# Two upset rates from one scrub log

A memory with a single-error-correcting code loses a word when two of its bits are wrong at the same scrub. Two separate upsets can cause this, or one event that flips two bits together. The counts in a scrub log determine the rates of both.

## The exercise

A model DRAM stores 1073741824 bytes of data. Each word has eight data bytes and one check byte, so it has $n=$ 72 bits, and the number of words is $W=$ 134217728. The memory is held in a constant, upset-producing particle flux and scrubbed once a day, $T=$ 86400 s. At each scrub all bits of every word are compared with the known stored pattern, and every faulty word is then rewritten correctly.

The following data were made for this exercise:

- number of scrubs: $M=$ 100
- words with exactly one wrong bit, mean per scrub: $C=$ 29800, rounded to the nearest $\delta=$ 100
- words with two or more wrong bits, total over all scrubs: $K=$ 517

**Find** the upset rate $\lambda$ per bit, the rate $\mu$ per word of events that flip two bits of that word, and the standard errors of both. Then predict the rate of uncorrectable words for a scrub every half day.

## Model

The premises are:

1. Each bit flips independently at constant rate $\lambda$. A second flip restores it.
2. Each word also suffers pair events at constant rate $\mu$. Each one flips two different bits of the word.
3. Words are independent, and each interval starts with no wrong bits.
4. $n\lambda T\ll1$ and $\mu T\ll1$.

The rate $R$ is the expected number of new uncorrectable words in the whole memory per unit time, averaged over a scrub interval.

Take $\mu=0$ first. A bit is wrong at the scrub if it has flipped an odd number of times. For Poisson flips this has probability

$$p=\sum_{k=0}^{\infty}e^{-\lambda T}\frac{(\lambda T)^{2k+1}}{(2k+1)!}=\frac{1-e^{-2\lambda T}}{2}=\lambda T+O\big((\lambda T)^2\big).$$

The probability of two or more wrong bits in a word is then

$$P_{\ge2}=1-(1-p)^n-np(1-p)^{n-1}=\frac{n(n-1)}{2}(\lambda T)^2+O\big((n\lambda T)^3\big).$$

Multiplying by $W$ and dividing by $T$ gives the rate from independent upsets:

$$R_{\text{ind}}=\frac{W\,n(n-1)\,T\lambda^2}{2}.$$

A pair event adds $\mu T$ to $P_{\ge2}$ at leading order. Its combinations with other upsets carry a further factor $n\lambda T$ or $\mu T$ and are dropped. Hence

$$P_1\simeq n\lambda T,\qquad R(T)\simeq W\left[\mu+\frac{n(n-1)}{2}\,T\lambda^2\right].$$

The first term does not depend on $T$ and the second is proportional to it.

## Inversion

Let $u=K/M$ be the mean number of uncorrectable words per scrub. Setting $C=WP_1$ gives

$$\lambda=\frac{C}{WnT}.$$

The independent upsets therefore contribute, per scrub,

$$A=R_{\text{ind}}T=\frac{1}{2}\,\frac{(n-1)\,C^2}{nW}.$$

What remains of $u$ belongs to the pair events:

$$\mu=\frac{u-A}{WT}.$$

With the data, $u=$ 5.17 and $A=$ 3.26.

## How the data errors carry through

**Errors of the counts.** The total $K$ is a sum over $MW$ independent trials, each with probability $P_{\ge2}$. Its variance is $MWP_{\ge2}(1-P_{\ge2})$, which at leading order equals its mean and is estimated by $K$. The same argument gives $C$ a counting variance $C/M$. Rounding adds $(\delta/2)^2/3$ if the rounding error is uniform over one step and independent of the counts. Thus

$$\sigma_u=\frac{\sqrt K}{M},\qquad \sigma_C=\sqrt{\frac CM+\frac{(\delta/2)^2}{3}}.$$

The values are $\sigma_u=$ 0.227 and $\sigma_C=$ 33.6. Rounding contributes more to $\sigma_C^2$ than counting does.

A word cannot fall in both classes at one scrub, so $C$ and $u$ have covariance $-WP_{1}P_{\ge2}/M$, estimated by $-Cu/(MW)$. The corresponding correlation is $-Cu/(MW\sigma_C\sigma_u)$, or −1.5 × 10⁻⁶, and is dropped.

**Errors of the rates.** Since $A$ is proportional to the square of $C$, a small relative change of $C$ changes $A$ by twice that fraction. Define

$$\sigma_A=A\,\frac{2\sigma_C}{C}.$$

Linear propagation then gives

$$\frac{\sigma_\lambda}{\lambda}=\frac{\sigma_C}{C},\qquad \sigma_\mu=\frac{\sqrt{\sigma_u^2+\sigma_A^2}}{WT}.$$

Here $\sigma_A=$ 0.00736, less than a tenth of $\sigma_u$, so the error of $\mu$ comes mainly from the count of uncorrectable words.

The two inferred rates share the datum $C$. If $C$ is too high, $\lambda$ comes out too high and $\mu$ too low. Their correlation coefficient is

$$\rho=-\frac{\sigma_A}{\sqrt{\sigma_u^2+\sigma_A^2}},$$

which is −0.032.

## Result

- $\lambda=$ (3.084 × 10⁻⁶ ± 3.5 × 10⁻⁹) per bit and day
- $\mu=$ (1.42 × 10⁻⁸ ± 1.7 × 10⁻⁹) per word and day

**Are pair events needed?** With $\mu=0$ the expected total would be $MA=$ 326, against the recorded 517. Under that hypothesis the variance of $K-MA$ is $MA+(M\sigma_A)^2$. The excess amounts to 10.6 standard errors, so independent upsets alone do not account for the log.

**Forward check.** Let $k$ be the number of wrong bits in a word. Single flips change $k$ by one, and pair events change it by two or leave it unchanged. For this check the pairs are drawn uniformly from all pairs of bits, and $k$ is cut off above six. Solving the rate equations for $k$ with the inferred $\lambda$ and $\mu$, without the leading-order expansion, gives $C=$ 29793 and $K=$ 516.9. Both differ from the data by less than one standard error.

## Changing the scrub period

The two contributions to $R$ are equal at the period

$$T_\times=\frac{2\mu}{n(n-1)\lambda^2}=T\left(\frac uA-1\right).$$

Its error is best propagated from the data, because $\lambda$ and $\mu$ are correlated:

$$\sigma_{T_\times}=T\,\frac uA\sqrt{\left(\frac{\sigma_u}{u}\right)^2+\left(\frac{2\sigma_C}{C}\right)^2}.$$

This gives $T_\times=$ (14.0 ± 1.7) hours. The daily scrub is longer than this, so independent upsets cause more than half of the uncorrectable words in the log.

For a new period $sT$ in the same flux, the model gives

$$R(sT)=\frac{u-(1-s)A}{T},\qquad \sigma_R=\frac{\sqrt{\sigma_u^2+(1-s)^2\sigma_A^2}}{T}.$$

With $s=1/2$ the prediction is (3.54 ± 0.23) uncorrectable words per day, compared with 5.17 per day in the log. Halving the period halves the independent part and leaves the pair part unchanged. As $s\to0$ the rate tends to $W\mu$, which is (1.91 ± 0.23) words per day. Within this model, more frequent scrubbing cannot bring the rate below that floor.

The rate $R$ of new uncorrectable words is plotted against the scrub period, together with its two contributions, with $\lambda$ and $\mu$ held at the values inferred from the log. The independent part rises in proportion to the period and crosses the constant pair part at $T_\times=$ 14.0 hours. Toward short periods the total falls to the pair line.

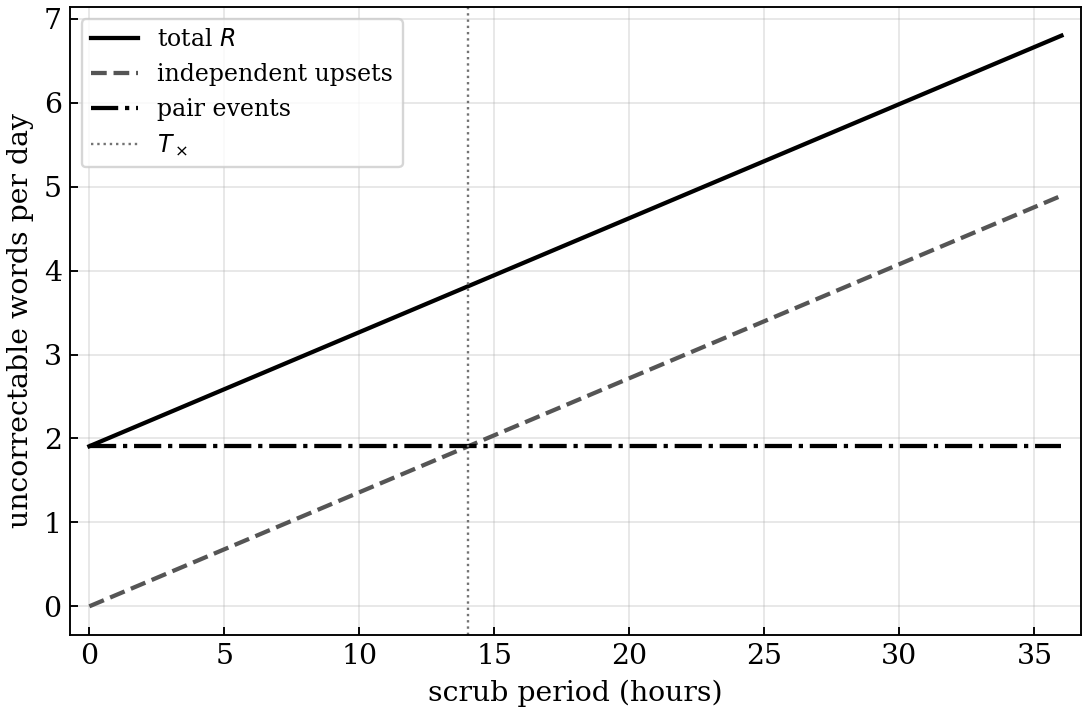

